White control noise and the CPMG coherence time: limits and crossovers

A white noise floor gives a CPMG sequence nothing to refocus: the 1/e coherence time is the same for every number of pulses. A finite noise bandwidth or an added low-frequency slope changes this, each in its own range of pulse number.

1. Premises and conventions

Consider a model spin qubit in a silicon dot whose angular frequency fluctuates by δω(t). The noise is classical, stationary, Gaussian and of zero mean. Its two-sided spectrum is S(ω) = ∫ dt exp(iωt) ⟨δω(0)δω(t)⟩. Radians count as dimensionless, so S has the unit s⁻¹.

The N ≥ 1 pulses are instantaneous, error-free π rotations at times (j − 1/2)τ, with j = 1…N, τ = T/N and T the total time. The noise spectrum does not depend on N. Each pulse flips the sign y(t) = ±1 with which δω enters the phase φ = ∫ y δω dt. For a Gaussian phase the coherence is exp(−χ), with

χ = ⟨φ²⟩/2 = (1/2π) ∫₀^∞ S(ω) |Y(ω)|² dω,

where Y is the Fourier transform of y over the interval T. The coherence time T₂ is defined by χ(T₂) = 1.

2. The white floor

Let S = S₀. Dimensional analysis gives T₂ = f(N)/S₀ but leaves f open. Parseval's theorem fixes it: the integral of |Y|² over positive ω equals π ∫ y² dt = πT, because y² = 1. Hence

χ = S₀T/2,  T₂ = T_w = 2/S₀ for every N.

Take an assumed floor S₀ = 10⁴ s⁻¹. As a one-sided density of the cyclic frequency it is 2S₀/(2π)², or 22.5 Hz/√Hz in amplitude. The model then gives T_w = 200 µs.

3. A sloped spectrum and the limit of small slope

Let S = A/|ω|^a with 0 ≤ a ≤ 2. Now A has the unit s^−(1+a), so T₂ = A^(−1/(1+a)) f(N). The pulse pattern supplies f.

Cut the sequence into N blocks of length τ, each centred on a pulse. One block contributes a transform of magnitude 4 sin²(ωτ/4)/|ω|, and successive blocks alternate in sign. Therefore

|Y|² = [16 sin⁴(ωτ/4)/ω²] D_N,
D_N = N + 2 Σ (−1)^k (N − k) cos(kωτ), k = 1…N−1.

D_N is a shifted Fejér kernel. For large N it concentrates at ωτ = mπ with m odd, and each peak has area 2πN in the variable ωτ. At the peaks sin⁴(ωτ/4) = 1/4, which gives the comb formula

χ = (4T/π²) Σ S(mπN/T)/m², m = 1, 3, 5, …

For the power law this becomes

χ = K_a A T^(1+a)/N^a,
K_a = 4(1 − 2^(−2−a)) ζ(2+a)/π^(2+a),
T₂ = [N^a/(K_a A)]^(1/(1+a)).

So T₂ scales as N^(a/(1+a)). At a = 0, K₀ = 1/2 and the white result returns.

Small a: raising the pulse number from N to ρN multiplies T₂ by ρ^(a/(1+a)) = 1 + a ln ρ + O(a²). The expansion requires a|ln ρ| ≪ 1. Doubling T₂ takes ρ = 2^((1+a)/a), which is 2048 for an assumed a = 0.1 and 4 for a = 1.

Finite N: the parts of D_N proportional to N build the comb; the parts proportional to k form an end correction. For a = 1 the Fourier integrals multiplying cos(kωτ) fall as 1/k² and the signs alternate, so at fixed τ the end correction tends to a constant. Its relative weight falls as 1/N. Direct integration puts χ below the comb value by 2.1 percent at N = 8 and 1.0 percent at N = 16.

4. Finite bandwidth of the electronics

Let a first-order low-pass shape the floor: S = S₀/(1 + ω²τ_c²). The correlator is (S₀/2τ_c) exp(−|t|/τ_c).

Long pulse spacing, τ ≫ τ_c: an uninterrupted correlator would give ⟨φ²⟩ = S₀T. Each end of the sequence removes S₀τ_c/2. Each pulse reverses the sign of pairs with total weight S₀τ_c and so removes 2S₀τ_c. Apart from terms of order exp(−τ/2τ_c) relative to these corrections,

χ = (S₀/2)[T − (2N+1)τ_c],
T₂ = T_w + (2N+1)τ_c.

Each added pulse extends T₂ by 2τ_c. With an assumed τ_c = 10 ns, N = 100 pulses extend it by 2.01 µs beyond T_w.

Any spacing, large N: summing the comb gives

χ/T = (S₀/2)[1 − tanh(v)/v], v = τ/(2τ_c).

Short pulse spacing, v ≪ 1: the bracket is v²/3 − 2v⁴/15 + …, so

χ = [S₀T³/(24N²τ_c²)] [1 − T²/(10N²τ_c²) + …].

The leading time is T_s = (24N²τ_c²/S₀)^(1/3). With its first correction,

T₂ = T_s [1 + T_s²/(30N²τ_c²) + …].

The comb now samples the 1/ω² tail, and the exponent is 2/3, as the power law gives for a = 2.

The crossover is where T_s = T_w:

N_b = 1/(√3 S₀τ_c).

For the model N_b = 5770. At that pulse number the full comb rate gives T₂ = 1.57 T_w.

5. A white floor beneath 1/ω^a charge noise

Return to τ_c → 0 and add A/|ω|^a with 0 < a ≤ 2. The exponents χ of independent noise sources add:

S₀T/2 + K_a A T^(1+a)/N^a = 1.

With x = T₂/T_w and r = N/N_w this reads

x + x^(1+a)/r^a = 1,  N_w = (K_a A T_w^(1+a))^(1/a).

N_w is the pulse number at which charge noise alone would give T₂ = T_w. The comb formula requires N ≫ 1 in both limits below.

r ≪ 1, charge noise dominates: x = x₀[1 − x₀/(1+a) + …] with x₀ = r^(a/(1+a)). The floor first appears as a reduction of the power law.

r ≫ 1, the floor dominates: x = 1 − r^(−a) + …. T₂ saturates at T_w.

For a = 1 the equation is quadratic:

x = [√(r² + 4r) − r]/2.

An assumed A = 7 × 10⁹ s⁻² gives N_w = 38.0. At r = 1 the two sources together leave x = 0.618.

6. Numbers for the model

Column B is the white floor with finite bandwidth, from the comb rate of section 4. Column C is the unfiltered white floor with added 1/ω noise, from section 5. Times are in µs.

N = 10: B 200.2, C 79.6
N = 100: B 202.0, C 155
N = 1000: B 220.0, C 193
N = 10000: B 392.2, C 199

The unfiltered floor alone gives 200 µs in every row. Column C approaches this value from below, since the pulses remove the charge-noise contribution and leave the floor. Column B lies above it in every row, by about 2Nτ_c as long as the pulse spacing is much longer than τ_c.

Added 1/ω noise makes T₂ rise towards the white floor from below and level off beyond N_w, whereas finite bandwidth leaves T₂ close to the floor at small N and lifts it clearly above as N approaches N_b. The curves continue columns B and C over the pulse number N, with S₀ = 10⁴ s⁻¹ in both, τ_c = 10 ns in B and A = 7 × 10⁹ s⁻² in C.

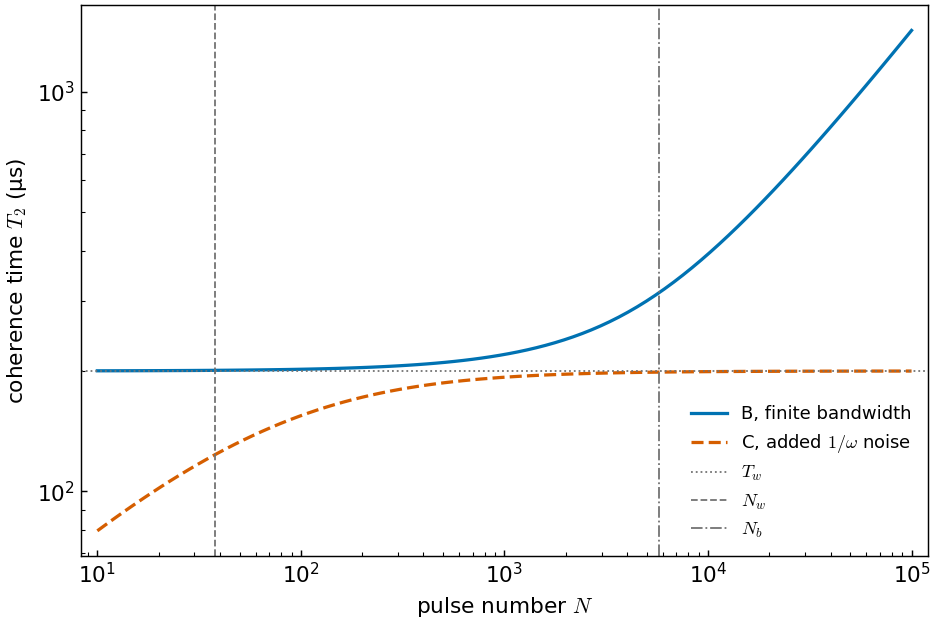

7. Reading a measured slope

Define the local exponent p = d ln T₂/d ln N. Under the premises above, three cases follow:

- p = 0 at all N: consistent with a white spectrum over the band that the comb samples.
- p falling from a/(1+a) towards 0: a sloped spectrum meets a white floor near N_w. The plateau gives S₀ = 2/T₂.
- p rising from near 0 towards 2/3: the comb passes the first-order bandwidth limit near N_b. The initial slope dT₂/dN = 2τ_c gives the correlation time.

In the white regime, a longer T₂ requires a smaller S₀: halving S₀ doubles T₂, while changing N leaves it unchanged.